Response of the Orbach rate of a strained boron acceptor

Question. A boron acceptor in strained silicon has its four lowest hole states split by 1 meV into two pairs. At 1 K its spin relaxes through the upper pair. How does the relaxation rate respond when (A) the temperature rises to 1.2 K, (B) the strain splitting rises to 1.2 meV, (C) one of the two decay rates doubles, (D) the magnetic field doubles, and (E) magnetic noise flips the spin in the upper pair? And (F) which temperature restores the original rate after change B?

Model and conventions

The four states carry m = ±3/2 and m = ±1/2 along the strain axis, and the magnetic field points along this axis. The sign of the strain is chosen so that m = ±3/2 lies lower. Call the lower states a (m = +3/2) and b (m = −3/2), and the upper states u (m = +1/2) and v (m = −1/2). The lower pair has the Zeeman splitting E_Z = 0.005 meV, and Δ is the distance between the centres of the pairs. T₁ is the decay time of the population difference between a and b. The calculation covers the Orbach process alone and describes it by rate equations for populations.

State u decays by phonon emission to a at the rate Γa and to b at the rate Γb. The assumed values are Γa = 10 ns⁻¹ and Γb = 5 ns⁻¹, so the rates below are those of the model. Emission carries a factor 1 + n, with n = 1/(exp(Δ/kT) − 1). This n is at most 6.3 × 10⁻⁵ in the cases treated here and is dropped.

The result for one upper state

Let u alone be present, with E_Z ≪ kT ≪ Δ. Detailed balance fixes the upward rates as xΓa from a and xΓb from b, where x = exp(−Δ/kT). The populations obey

dp_a/dt = −xΓa p_a + Γa p_u
dp_b/dt = −xΓb p_b + Γb p_u
dp_u/dt = x(Γa p_a + Γb p_b) − (Γa + Γb) p_u.

Since x ≪ 1, the upper state empties much faster than the lower populations change. Setting dp_u/dt = 0 gives

p_u = x(Γa p_a + Γb p_b)/(Γa + Γb).

Inserted into the first equation, this yields

dp_a/dt = −W(p_a − p_b), with W = xΓaΓb/(Γa + Γb).

The equation for p_b has the opposite sign on the right, so the difference p_a − p_b decays at the rate 2W:

1/T₁ = 2 exp(−Δ/kT) ΓaΓb/(Γa + Γb) (one upper state).

The result for the acceptor

The acceptor has two upper states. Time reversal exchanges a with b and u with v. With the field neglected in the decay rates, v therefore decays to b at the rate Γa and to a at the rate Γb. Phonon coupling is even under time reversal and has no first-order matrix element between the two members of a Kramers pair, so phonons do not carry u into v directly. The two upper states act as separate channels with equal contributions, and the rates add:

1/T₁ = 4 exp(−Δ/kT) ΓaΓb/(Γa + Γb) (upper pair).

For the starting conditions Δ/kT = 11.6, which gives 1/T₁ = 1.22 × 10⁵ s⁻¹ and T₁ = 8.22 µs. Each change below starts from this point, with everything else held fixed.

A. Higher temperature

Reasoning. Warming makes the phonons that lift the hole to the upper pair more numerous, so the rate rises. Its logarithmic slope is

∂ln(1/T₁)/∂ln T = Δ/kT.

This slope falls from 11.6 at 1 K to 9.67 at 1.2 K. The rate must therefore grow by a factor between (T′/T) raised to the smaller slope, 5.83, and (T′/T) raised to the larger one, 8.30.

Calculation. The prefactor cancels in the ratio:

rate factor = exp[(Δ/k)(1/T − 1/T′)] = 6.92.

T₁ drops to 1.19 µs.

B. Larger strain splitting

Reasoning. Two effects compete. A higher upper pair is harder to reach, but it also decays faster. For the second effect, take acoustic phonons with ω = vq, a wavelength long compared with the acceptor state, and coupling constants independent of Δ. The squared strain of one phonon is proportional to q²/ω, and the number of modes per frequency interval to ω². The product is proportional to ω³, so both decay rates scale as Δ³, and so does ΓaΓb/(Γa + Γb). The slope is

∂ln(1/T₁)/∂ln Δ = 3 − Δ/kT.

It is negative because Δ/kT exceeds 3, so the rate falls. The slope runs from −8.60 to −10.9 over the change, which confines the rate factor to the interval from 0.136 to 0.208.

Calculation. With Δ′ = 1.2 meV,

rate factor = (Δ′/Δ)³ exp[−(Δ′ − Δ)/kT] = 1.73 × 0.0982 = 0.170.

T₁ grows to 48.4 µs. Leaving out the faster decay would predict too small a rate.

C. One decay rate doubled

Reasoning. The combination of decay rates can be written as

ΓaΓb/(Γa + Γb) = 1/(1/Γa + 1/Γb).

A spin flip needs both couplings, one for the way up and one for the way down. Doubling either rate halves one of two positive terms in the denominator, so 1/T₁ rises by a factor between 1 and 2. The larger term belongs to the slower decay, here Γb. Doubling Γb must therefore have the stronger effect.

Calculation.

Γb doubled: rate factor = 2(Γa + Γb)/(Γa + 2Γb) = 1.50
Γa doubled: rate factor = 2(Γa + Γb)/(2Γa + Γb) = 1.20

If both rates double together, the factor is 2.

D. Magnetic field doubled

Reasoning. The leading result does not contain E_Z. Reversing the field exchanges the roles of the time-reversed states and leaves T₁ unchanged, so the first correction is quadratic in the field. With E_Z/kT = 0.0580 its size is set by the square of this small number.

Calculation. Let the Zeeman energy be proportional to m and keep the decay rates fixed. The upper pair is then split by E_Z/3. The transition from a to b through u has the rate

[ΓaΓb/(Γa + Γb)] exp[−(E_u − E_a)/kT],

and the other transitions follow by exchanging labels. The population difference relaxes to its equilibrium value at the sum of the rates in both directions, taken over both channels:

1/T₁ = 4x [ΓaΓb/(Γa + Γb)] cosh(E_Z/2kT) cosh(E_Z/6kT).

For small E_Z/kT the product of the two hyperbolic cosines is 1 + (5/36)(E_Z/kT)². Every term of its series is positive, so a stronger field raises the rate. Doubling the field does so by 0.14 percent.

E. Spin flips in the upper pair

Reasoning. Let a weak fluctuating magnetic field perpendicular to the strain axis act on the hole through a term linear in J_x. This operator changes m by ±1. It connects m = +1/2 with m = −1/2, but in first order it does not connect m = +3/2 with m = −3/2. Let the noise have no spectral weight at the frequency Δ/ħ, so that it causes no transitions between the pairs. It then exchanges u and v at an equal rate w in both directions and leaves the lower pair alone.

A hole lifted from a arrives in u with probability Γa/(Γa + Γb) and in v with probability Γb/(Γa + Γb). From u it returns to a with probability Γa/(Γa + Γb), from v with probability Γb/(Γa + Γb). The total probability of return is

(Γa² + Γb²)/(Γa + Γb)² = 1/2 + (Γa − Γb)²/[2(Γa + Γb)²].

If Γa and Γb differ, this exceeds 1/2, whichever of the two is larger: the hole keeps a memory of the lower state it came from. Exchange between u and v erases this memory, so the rate rises. The gain has a ceiling: once the memory is gone, more noise changes nothing.

Calculation. Write s = p_a − p_b, S = p_u − p_v, Γ = Γa + Γb and δ = Γa − Γb. The rate equations for the four states give

ds/dt = −xΓ s + δ S
dS/dt = xδ s − (Γ + 2w) S.

Setting dS/dt = 0 gives S = xδ s/(Γ + 2w), and hence

1/T₁ = x[Γ − δ²/(Γ + 2w)].

At w = 0 the bracket is (Γ² − δ²)/Γ = 4ΓaΓb/Γ, the result without noise. For an assumed w = 5 ns⁻¹ the rate factor is 1.05. For w ≫ Γ it approaches Γ²/(4ΓaΓb) = 1.12. If Γa = Γb, then δ = 0 and the noise has no effect at all.

F. Temperature that compensates the larger splitting

Reasoning. Change B lowers the rate, so the acceptor must be warmed. Raising T in proportion to Δ would restore the Boltzmann factor, but the faster decay at Δ′ would then make the rate too high. The required temperature lies below TΔ′/Δ = 1.20 K.

Calculation. Equal rates require

(Δ′)³ exp(−Δ′/kT″) = Δ³ exp(−Δ/kT).

Taking the logarithm and solving for T″ gives

T″ = Δ′/{k[Δ/kT + 3 ln(Δ′/Δ)]} = 1.15 K.

Temperature is the varied parameter in the plot of 1/T₁ for the splittings Δ = 1 meV and Δ′ = 1.2 meV, with the decay rates at Δ held at Γa = 10 ns⁻¹ and Γb = 5 ns⁻¹. With the faster decay at Δ′ included, the rate regains its original value at T″ = 1.15 K. With the decay rates left unchanged, it would do so only at 1.20 K.

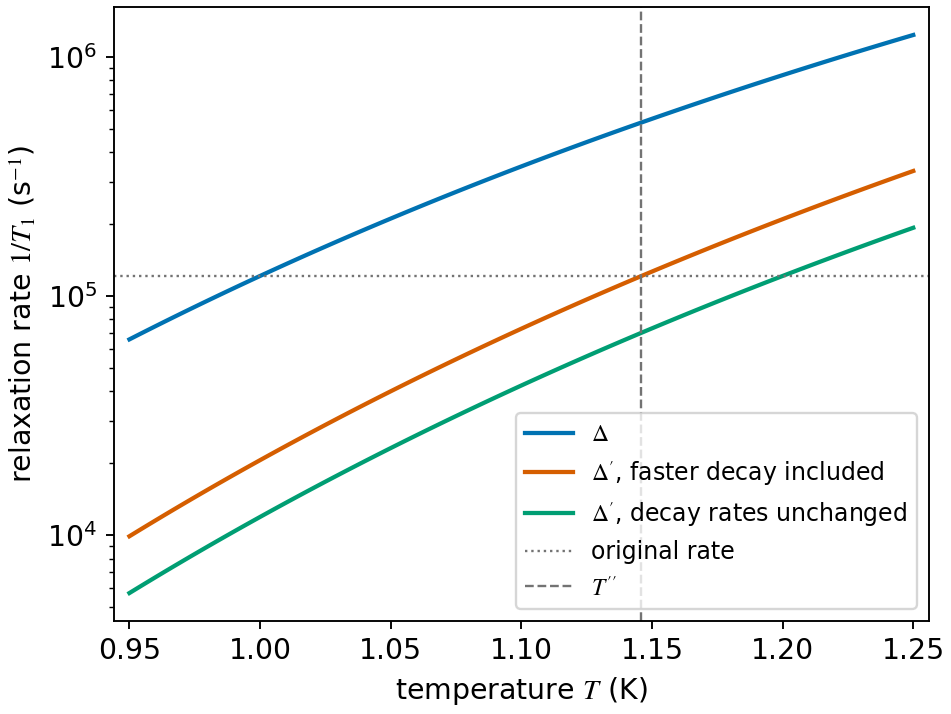

Summary of the rate factors

A. Temperature raised to 1.2 K: 6.92
B. Splitting raised to 1.2 meV: 0.170
C. Γb doubled: 1.50; Γa doubled: 1.20
D. Magnetic field doubled: 1.0014
E. Upper-pair flips at 5 ns⁻¹: 1.05

The factors in A and B follow from Δ/kT and, for B, the Δ³ law; they do not depend on the assumed values of Γa and Γb. The factors in C and E depend on the ratios of the assumed rates. The factor in D depends on E_Z/kT.